# Wootters' formula for the entanglement of formation of two qubits

## Definitions and statement

Two qubits A and B have the product basis $|00\rangle,|01\rangle,|10\rangle,|11\rangle$, numbered 1 to 4 in this order. A state is a positive semidefinite $4\times4$ matrix $\rho$ of unit trace. A star denotes complex conjugation of the entries in this basis, $T$ denotes transposition, and a dagger denotes both together.

The entanglement $E(\psi)$ of a normalised pure state is the von Neumann entropy, in bits, of the reduced state of qubit A. A *decomposition* of $\rho$ is a finite list of normalised pure states $\psi_k$ with probabilities $p_k$ such that $\rho=\sum_k p_k|\psi_k\rangle\langle\psi_k|$. The *entanglement of formation* is the infimum of the average entanglement over all decompositions:

$$E_F(\rho)=\inf\sum_k p_k\,E(\psi_k). \tag{1}$$

A state is *separable* if it has a decomposition into product states.

Define the matrix $Y$ and the spin-flipped state $\tilde\rho$ by

$$Y=\sigma_y\otimes\sigma_y=\begin{pmatrix}0&0&0&-1\\0&0&1&0\\0&1&0&0\\-1&0&0&0\end{pmatrix},\qquad \tilde\rho=Y\rho^*Y .$$

The matrix $Y$ is real and symmetric. Let $m_1\ge m_2\ge m_3\ge m_4$ be the non-negative square roots of the eigenvalues of $\rho\tilde\rho$; Section 3 shows that these eigenvalues are real and non-negative. The *concurrence* of $\rho$ is

$$C=\max(0,\Delta),\qquad \Delta=m_1-m_2-m_3-m_4. \tag{2}$$

**Wootters' formula** states that for every two-qubit state

$$E_F(\rho)=\mathcal E(C),\qquad \mathcal E(C)=h\!\left(\frac{1+\sqrt{1-C^2}}{2}\right), \tag{3}$$

where $h(x)=-x\log_2x-(1-x)\log_2(1-x)$ is the binary entropy, with $0\log_2 0=0$. The proof has two parts: no decomposition has an average below $\mathcal E(C)$ (Sections 1 to 4), and some decomposition reaches this value (Sections 5 and 6).

## 1. Pure states

Write $|\psi\rangle=\sum_{i,j}\psi_{ij}|ij\rangle$ and arrange the amplitudes in the $2\times2$ matrix $M$ with entries $\psi_{ij}$. Tracing out B gives $\rho_A=MM^\dagger$, which has trace 1 and determinant $|\det M|^2$.

With $\psi$ read as a column of four amplitudes, multiplication by $Y$ gives

$$\psi^TY\psi=2(\psi_{01}\psi_{10}-\psi_{00}\psi_{11})=-2\det M .$$

Define the concurrence of a pure state as

$$c(\psi)=|\psi^TY\psi|=2|\det M|. \tag{4}$$

The eigenvalues of $\rho_A$ then solve $\lambda^2-\lambda+c^2/4=0$, so they are $\lambda_\pm=(1\pm\sqrt{1-c^2})/2$. They are real because $\rho_A$ is Hermitian, and hence $0\le c\le1$. Since $\lambda_-=1-\lambda_+$, the entropy of $\rho_A$ is $h(\lambda_+)$:

$$E(\psi)=\mathcal E\big(c(\psi)\big). \tag{5}$$

The condition $c=0$ is equivalent to $M$ having rank one, which means that the amplitudes factorise and $\psi$ is a product state.

## 2. The function $\mathcal E$ is increasing and convex

Take $0<c<1$ and put $s=\sqrt{1-c^2}$, so that $ds/dc=-c/s$. The derivative of the binary entropy is $h'(x)=\log_2[(1-x)/x]$, which at $x=(1+s)/2$ equals $-2\,\mathrm{artanh}(s)/\ln2$. The chain rule gives

$$\mathcal E'(c)=\frac{c\,\mathrm{artanh}\,s}{s\ln2}>0 .$$

Differentiating again, with $d(\mathrm{artanh}\,s)/ds=1/c^2$ and $s^2+c^2=1$, gives

$$\mathcal E''(c)=\frac1{\ln2}\left[\frac{\mathrm{artanh}\,s}{s}-\frac1{s^2}+\frac{c^2\,\mathrm{artanh}\,s}{s^3}\right]=\frac{\mathrm{artanh}\,s-s}{s^3\ln2}>0 .$$

The last inequality holds because $\mathrm{artanh}\,s=s+s^3/3+\dots$ has positive coefficients. By continuity, $\mathcal E$ is increasing and convex on the closed interval $[0,1]$, and it runs from $\mathcal E(0)=0$ to $\mathcal E(1)=1$.

## 3. A description of all decompositions

Collect the vectors $w_k=\sqrt{p_k}\,\psi_k$ as the columns of a $4\times n$ matrix $W$. Adding zero columns, which carry no weight, we may take $n\ge4$. The list is a decomposition of $\rho$ if and only if $WW^\dagger=\rho$. Because (4) is quadratic in the vector,

$$p_k=(W^\dagger W)_{kk},\qquad p_k\,c(\psi_k)=\big|(W^TYW)_{kk}\big|. \tag{6}$$

Let $V=\sqrt\rho$ be the positive semidefinite square root. By the polar decomposition, a $4\times n$ matrix of any rank with $n\ge4$ can be written as $W=(WW^\dagger)^{1/2}U_0$, where $U_0$ has orthonormal rows: $U_0U_0^\dagger=\mathbb 1$. Every decomposition therefore has the form $W=VU_0$. Conversely, every such product satisfies $WW^\dagger=V^2=\rho$ and is a decomposition.

Next consider $\tau=V^TYV$, which is symmetric because $Y$ is. The Autonne–Takagi theorem states that for a complex symmetric matrix $\tau$ there is a unitary $Q$ such that $Q^T\tau Q$ is diagonal, with the singular values of $\tau$ in decreasing order on the diagonal.

The singular values are the square roots of the eigenvalues of $\tau^\dagger\tau$. Using $V^\dagger=V$ and $V^*V^T=(VV^\dagger)^*=\rho^*$, we find

$$\tau^\dagger\tau=VY\,V^*V^T\,YV=V\tilde\rho V .$$

A product of two square matrices has the same characteristic polynomial in either order, so $V\tilde\rho V$ has the same eigenvalues as $V^2\tilde\rho=\rho\tilde\rho$. Since $\tau^\dagger\tau$ is positive semidefinite, these eigenvalues are real and non-negative, and the singular values of $\tau$ are the numbers $m_j$ of (2).

The matrix $Z=VQ$ thus satisfies

$$ZZ^\dagger=\rho,\qquad Z^TYZ=\mathrm{diag}(m_1,m_2,m_3,m_4). \tag{7}$$

The matrix $U=Q^\dagger U_0$ has orthonormal rows whenever $U_0$ has, and conversely. The decompositions of $\rho$ are therefore the matrices $W=ZU$ with $UU^\dagger=\mathbb 1$. Inserting this form into (6) and using (7) gives

$$p_k\,c(\psi_k)=\Big|\sum_{j=1}^4m_j\,U_{jk}^2\Big|. \tag{8}$$

## 4. The lower bound

Apply the triangle inequality to (8), separating the term $j=1$ from the rest:

$$p_k\,c(\psi_k)\ge m_1|U_{1k}|^2-\sum_{j=2}^4m_j|U_{jk}|^2 .$$

Each row of $U$ has unit norm, so $\sum_k|U_{jk}|^2=1$. Summing over $k$ shows that the average concurrence $\bar c=\sum_kp_k\,c(\psi_k)$ is at least $\Delta$. It also lies between 0 and 1, being an average of numbers in that interval. Hence

$$C\le\bar c\le1. \tag{9}$$

Now use (5), then Jensen's inequality for the convex function $\mathcal E$, and then (9) with the fact that $\mathcal E$ increases:

$$\sum_kp_kE(\psi_k)=\sum_kp_k\,\mathcal E\big(c(\psi_k)\big)\ge\mathcal E(\bar c)\ge\mathcal E(C). \tag{10}$$

This holds for every decomposition, so $E_F\ge\mathcal E(C)$. Both inequalities in (10) become equalities if each member of non-zero weight has concurrence $C$. It remains to construct a decomposition with this property.

## 5. Reaching the bound when $\Delta>0$

Multiply the last three columns of $Z$ by $i$, that is, set $Z'=Z\,\mathrm{diag}(1,i,i,i)$. This is again a decomposition, and by (7)

$$Z'^TYZ'=D=\mathrm{diag}(m_1,-m_2,-m_3,-m_4),\qquad \mathrm{tr}\,D=\Delta .$$

For any real orthogonal $4\times4$ matrix $O$, the product $W=Z'O$ is a decomposition too, with $w_k^TYw_k=(O^TDO)_{kk}$.

To find its weights, let $G$ be the real part of the Hermitian matrix $Z'^\dagger Z'$. It is symmetric, and $\mathrm{tr}\,G=\mathrm{tr}\,\rho=1$. The imaginary part is antisymmetric, so it drops out of a quadratic form in a real vector, and $p_k=(O^TGO)_{kk}$. Combining the two expressions gives

$$w_k^TYw_k-\Delta\,p_k=(O^TNO)_{kk},\qquad N=D-\Delta\,G. \tag{11}$$

The matrix $N$ is real and symmetric, with $\mathrm{tr}\,N=\Delta-\Delta=0$. We now choose $O$ so that the whole diagonal of $O^TNO$ vanishes.

If the diagonal of $N$ is not already zero, the vanishing trace implies that it has entries $N_{ii}>0$ and $N_{jj}<0$. A rotation through an angle $\varphi$ in the plane of these two indices replaces $N_{jj}$ by

$$N_{jj}\cos^2\varphi+2N_{ij}\sin\varphi\cos\varphi+N_{ii}\sin^2\varphi .$$

This expression is negative at $\varphi=0$ and positive at $\varphi=\pi/2$. By the intermediate value theorem it vanishes at some angle in between.

The rotation through that angle leaves the trace and the other two diagonal entries unchanged, so it raises the number of zeros on the diagonal by at least one. Repeat the step on the rotated matrix. Once three diagonal entries vanish, the fourth vanishes because the trace does. At most three rotations are needed, and $O$ is their product.

For this $O$, equation (11) gives $w_k^TYw_k=\Delta\,p_k$. By (6), every member of non-zero weight has $c(\psi_k)=\Delta=C$, and the bound (10) is reached.

## 6. Reaching the bound when $\Delta\le0$

Here $C=0$, so we need a decomposition into product states. Consider the three lengths $m_1$, $m_2$ and $m_3+m_4$. None exceeds the sum of the other two:

- $m_1\le m_2+(m_3+m_4)$, because $\Delta\le0$;
- $m_2\le m_1+(m_3+m_4)$, because $m_2\le m_1$;
- $m_3+m_4\le m_1+m_2$, because of the ordering.

They are therefore the sides of a triangle, possibly degenerate. Draw it in the complex plane and follow its perimeter, calling the directions of the sides $\theta_1,\theta_2,\theta_3$. With $\theta_4=\theta_3$, the closure of the triangle reads

$$\sum_{j=1}^4m_j\,e^{i\theta_j}=0 .$$

Take the real orthogonal matrix

$$H=\frac12\begin{pmatrix}1&1&1&1\\1&-1&1&-1\\1&1&-1&-1\\1&-1&-1&1\end{pmatrix}$$

and define the unitary matrix $U_{jk}=e^{i\theta_j/2}H_{jk}$. Then $U_{jk}^2=e^{i\theta_j}/4$ for every $k$, and the right side of (8) vanishes. Each member of non-zero weight is a product state, so $E_F=0=\mathcal E(0)$.

This completes the proof of (3) for two-qubit states of any rank. The constructions also show that the infimum in (1) is a minimum, reached with at most four pure states.

A further consequence is that **a two-qubit state is separable if and only if $C=0$**. For $C=0$ we have just built a decomposition into product states. For $C>0$, inequality (9) forces every decomposition to contain a member with $c>0$.

## 7. X states

An *X state* has non-zero entries confined to the diagonal and the antidiagonal:

$$\rho=\begin{pmatrix}r_{11}&0&0&r_{14}\\0&r_{22}&r_{23}&0\\0&r_{23}^*&r_{33}&0\\r_{14}^*&0&0&r_{44}\end{pmatrix}.$$

It splits into an outer block, on indices 1 and 4, and an inner block, on indices 2 and 3. Put $a=\sqrt{r_{11}r_{44}}$ and $b=\sqrt{r_{22}r_{33}}$. Positivity of the two blocks requires $|r_{14}|\le a$ and $|r_{23}|\le b$.

The spin flip exchanges $r_{11}$ with $r_{44}$ and $r_{22}$ with $r_{33}$, and it leaves $r_{14}$ and $r_{23}$ unchanged. The outer block of $\rho\tilde\rho$ is therefore

$$\begin{pmatrix}r_{11}&r_{14}\\r_{14}^*&r_{44}\end{pmatrix}\begin{pmatrix}r_{44}&r_{14}\\r_{14}^*&r_{11}\end{pmatrix}=\begin{pmatrix}a^2+|r_{14}|^2&2r_{11}r_{14}\\2r_{44}r_{14}^*&a^2+|r_{14}|^2\end{pmatrix}.$$

Its eigenvalues are $a^2+|r_{14}|^2\pm2a|r_{14}|=(a\pm|r_{14}|)^2$. The same steps for the inner block give $(b\pm|r_{23}|)^2$.

By the positivity conditions, the $m_j$ are the four numbers $a\pm|r_{14}|$ and $b\pm|r_{23}|$. Their sum is $2a+2b$, and the largest is $a+|r_{14}|$ or $b+|r_{23}|$. Writing $\Delta=2m_1-\sum_jm_j$ gives $\Delta=2\max(|r_{14}|-b,\ |r_{23}|-a)$, and so

$$C=2\max\big(0,\ |r_{14}|-\sqrt{r_{22}r_{33}},\ |r_{23}|-\sqrt{r_{11}r_{44}}\big). \tag{12}$$

## 8. Sudden death for two transmons

We model each transmon as a two-level system with ground state $|0\rangle$ and excited state $|1\rangle$, described in the frame rotating at its transition frequency. The two do not interact. Each decays into its own zero-temperature bath with the same relaxation time $T_1$, and there is no additional dephasing. The evolution of each over a time $t$ is taken to be the amplitude-damping channel with Kraus operators

$$K_0=\begin{pmatrix}1&0\\0&\sqrt{1-\gamma}\end{pmatrix},\qquad K_1=\begin{pmatrix}0&\sqrt\gamma\\0&0\end{pmatrix},\qquad\gamma=1-e^{-t/T_1}.$$

The initial state is $|\psi_0\rangle=\sqrt{1-q}\,|00\rangle+\sqrt q\,|11\rangle$ with $0<q<1$. Because the baths are independent, $\rho(t)$ is the sum of $|v_{ij}\rangle\langle v_{ij}|$ over the four unnormalised vectors $|v_{ij}\rangle=(K_i\otimes K_j)|\psi_0\rangle$:

$$|v_{00}\rangle=\sqrt{1-q}\,|00\rangle+\sqrt q\,(1-\gamma)|11\rangle,\qquad |v_{11}\rangle=\sqrt q\,\gamma\,|00\rangle,$$

$$|v_{01}\rangle=\sqrt{q\gamma(1-\gamma)}\,|10\rangle,\qquad |v_{10}\rangle=\sqrt{q\gamma(1-\gamma)}\,|01\rangle .$$

The sum is an X state with $r_{23}=0$ and

$$r_{11}=1-q+q\gamma^2,\qquad r_{22}=r_{33}=q\gamma(1-\gamma),$$

$$r_{44}=q(1-\gamma)^2,\qquad r_{14}=\sqrt{q(1-q)}\,(1-\gamma).$$

Since $r_{23}=0$, the last argument in (12) cannot be positive, and

$$C(t)=2(1-\gamma)\max\big(0,\ \sqrt{q(1-q)}-q\gamma\big). \tag{13}$$

The decay probability $\gamma$ rises from 0 towards 1 and stays below 1 at finite times. For $q\le1/2$ we have $\sqrt{q(1-q)}\ge q>q\gamma$, so the state is entangled at every finite time. For $q>1/2$ the concurrence reaches zero at $\gamma=\sqrt{(1-q)/q}$, that is, at the time

$$t_d=-T_1\ln\left(1-\sqrt{\frac{1-q}{q}}\right), \tag{14}$$

and it remains zero afterwards. This vanishing at a finite time is called *entanglement sudden death*.

### Numerical illustration

Take an assumed relaxation time $T_1$ = 50 µs; the results below belong to this model. Compare preparation I, with $q$ = 0.8, and preparation II, with $q$ = 0.2. Their weights are interchanged, so by (13) they start with the same concurrence. Equations (13) and (3) give the following values, with $E_F$ in bits.

| $t$ (µs) | $C$, I | $E_F$, I | $C$, II | $E_F$, II |
|---|---|---|---|---|
| 0 | 0.800 | 0.7219 | 0.800 | 0.7219 |
| 10 | 0.418 | 0.2677 | 0.596 | 0.4638 |
| 20 | 0.183 | 0.0701 | 0.448 | 0.2988 |
| 30 | 0.043 | 0.0058 | 0.340 | 0.1933 |
| 40 | 0 | 0 | 0.260 | 0.1258 |

For preparation I at $t$ = 20 µs, the eigenvalues of $\rho\tilde\rho$ give $m_1$ = 0.5893, $m_2=m_3$ = 0.1768 and $m_4$ = 0.0530. Hence $\Delta$ = 0.183, in agreement with (13). The rotations of Section 5 produce four pure states, each with this concurrence, and their average entanglement is 0.0701 bits, the value in the table.

At $t$ = 40 µs the same preparation has $m_1$ = 0.447, which is smaller than $m_2+m_3+m_4$ = 0.484. The triangle of Section 6 closes, and the state is a mixture of product states.

By (14), preparation I becomes separable at $t_d$ = 34.7 µs, although its coherence $r_{14}$ is still 0.200. At that moment preparation II retains a concurrence of 0.300 and an entanglement of formation of 0.158 bits.

Do two states that start with the same entanglement keep it equally long? The plot shows $C$ from (13) and $E_F$ from (3) against time for preparation I ($q$ = 0.8) and preparation II ($q$ = 0.2), both with $T_1$ = 50 µs. The curves of the two preparations start together, but those of I reach zero at $t_d$ and stay there, while those of II decay more slowly and remain positive at every finite time.

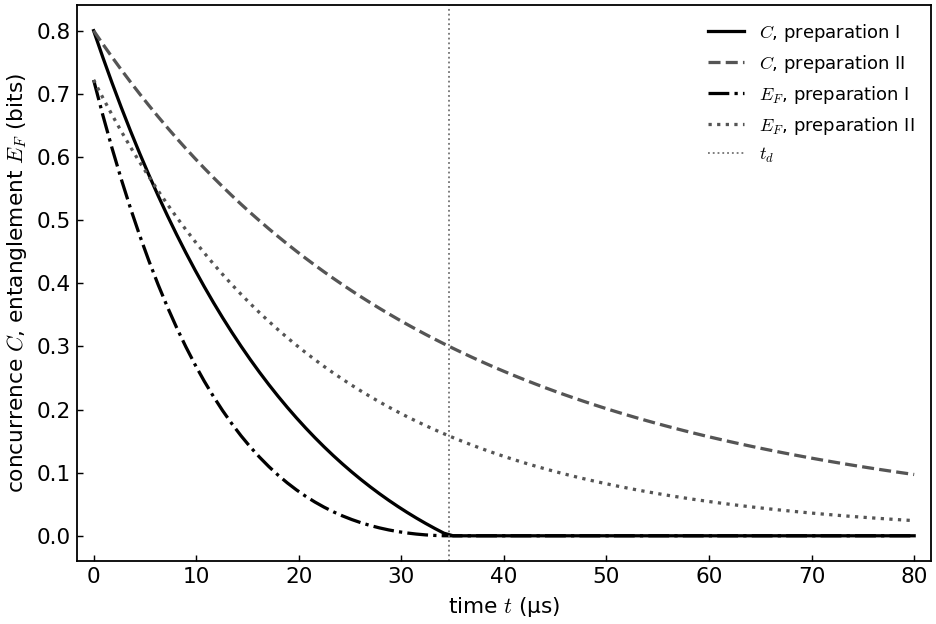

